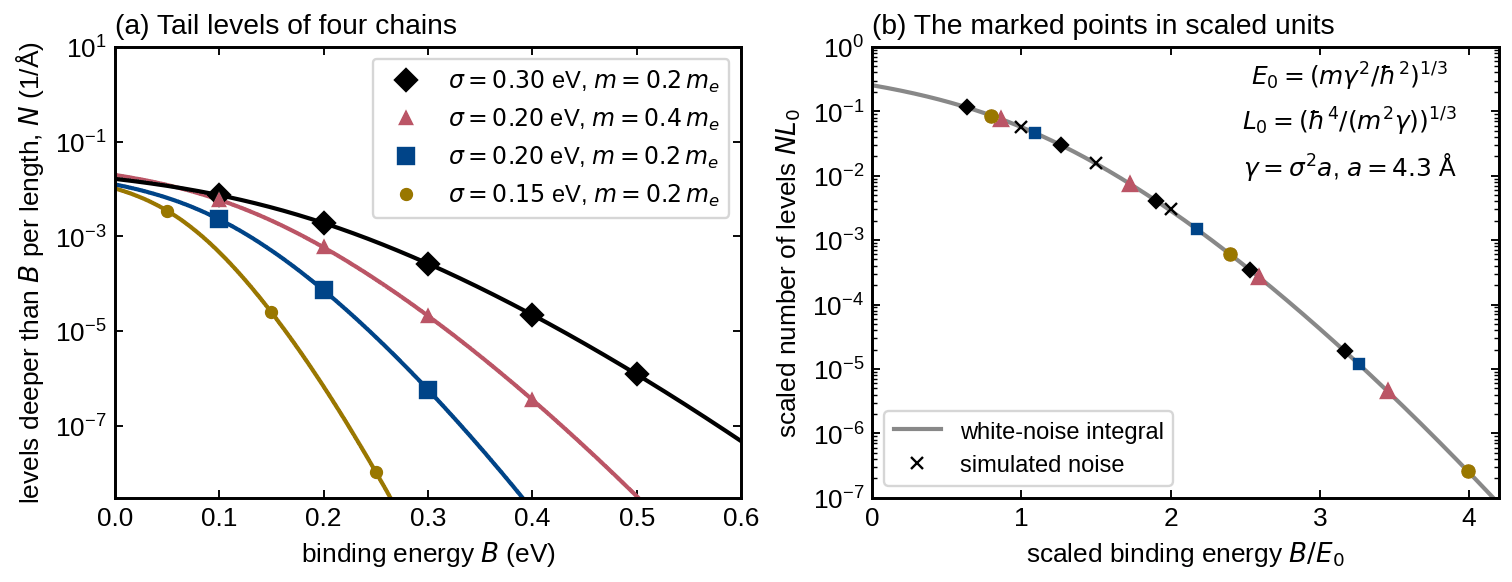

Near the left edge of panel (a), the black and salmon curves cross. The salmon chain has more levels in total below the band edge, but the black chain has more of the deep ones.

**Prediction: reduce the electron mass of the black chain from $0.2\,m_e$ to $0.079\,m_e$, keep its disorder at $\sigma=0.30$ eV, and this crossing disappears. The new curve runs below the salmon one by the same factor, 2.25, at every binding energy.**

The curves count levels lying deeper than $B$ below the edge of the clean band, per length of a model chain. Its rings are $a=4.3$ Å apart and have independent, Gaussian-distributed energies of rms size $\sigma$, treated as white noise along a continuous line.

Start from the salmon chain and stretch its random potential along the line by a factor $s$, without changing any depth. Two conditions make the stretched landscape a typical one for the new chain, with the same level energies:

- **Disorder.** Averaged over a length $L$, the ring energies have variance $\sigma^2a/L$. To keep this when $L$ becomes $sL$, $\sigma^2$ must grow by $s$. Going from 0.20 to 0.30 eV therefore fixes $s=(0.30/0.20)^2=2.25$.
- **Kinetic energy.** Confinement to a length $L$ costs an energy proportional to $1/(mL^2)$. To keep this, $m$ must fall by $s^2=5.06$, which gives $0.4\,m_e/5.06=0.079\,m_e$.

Every level survives at its old energy, but the levels are now spread over 2.25 times the length. Hence

$$N_{\text{new}}(B)=\frac{N_{\text{salmon}}(B)}{2.25}.$$

On the logarithmic axis this is a rigid downward shift of about a third of a decade.

The new curve can now be drawn without evaluating another integral. At $B=0.3$ eV the salmon triangle stands near $2\times10^{-5}$ per Å, so the prediction is about $9\times10^{-6}$ per Å: one such level in roughly 11 µm of chain. The black diamond at the same $B$ shows what the chain has at its present mass. Take the ratio of the two, then do the same at $B=0$, where the new curve starts near $9\times10^{-3}$ per Å. At the band edge the lighter mass removes somewhat less than half of the levels; your ratio at 0.3 eV shows how much harder it hits the deep ones. A light electron pays more to be confined, so it needs a wider well for the same binding, and a wide well requires many rings to be low together.

Two further features can be checked if the curve is computed:

1. **A crossing with blue.** The new curve starts below the blue one and ends above it. They meet where salmon now stands 2.25 times higher than blue, which is slightly to the left of the first blue square.
2. **Coincident points in panel (b).** Points of the new chain at 0.1, 0.2, 0.3 and 0.4 eV should not merely lie on the grey curve. They should land exactly on the four salmon triangles, because the two chains share the energy unit $E_0$, which depends on mass and disorder only through $m\sigma^4$.

The fixed factor belongs to the white-noise model. Real rings are not stretched with the landscape: a typical well would cover 2.25 times as many rings in the new chain as in the salmon one. Its most likely shape has a depth of $2B$ at the centre, so at $B=0.3$ eV it reaches $2\sigma$ in the new chain but $3\sigma$ in the salmon chain. If real ring energies lack the far wings of a Gaussian, the salmon chain should lose more of its deep levels, and the gap between the two curves would narrow with depth.

For an estimate of your own, take $B=0.4$ eV: read the salmon triangle, divide by 2.25, and invert the result. That is the average length of the lighter chain you would have to search to find one level at least that deep.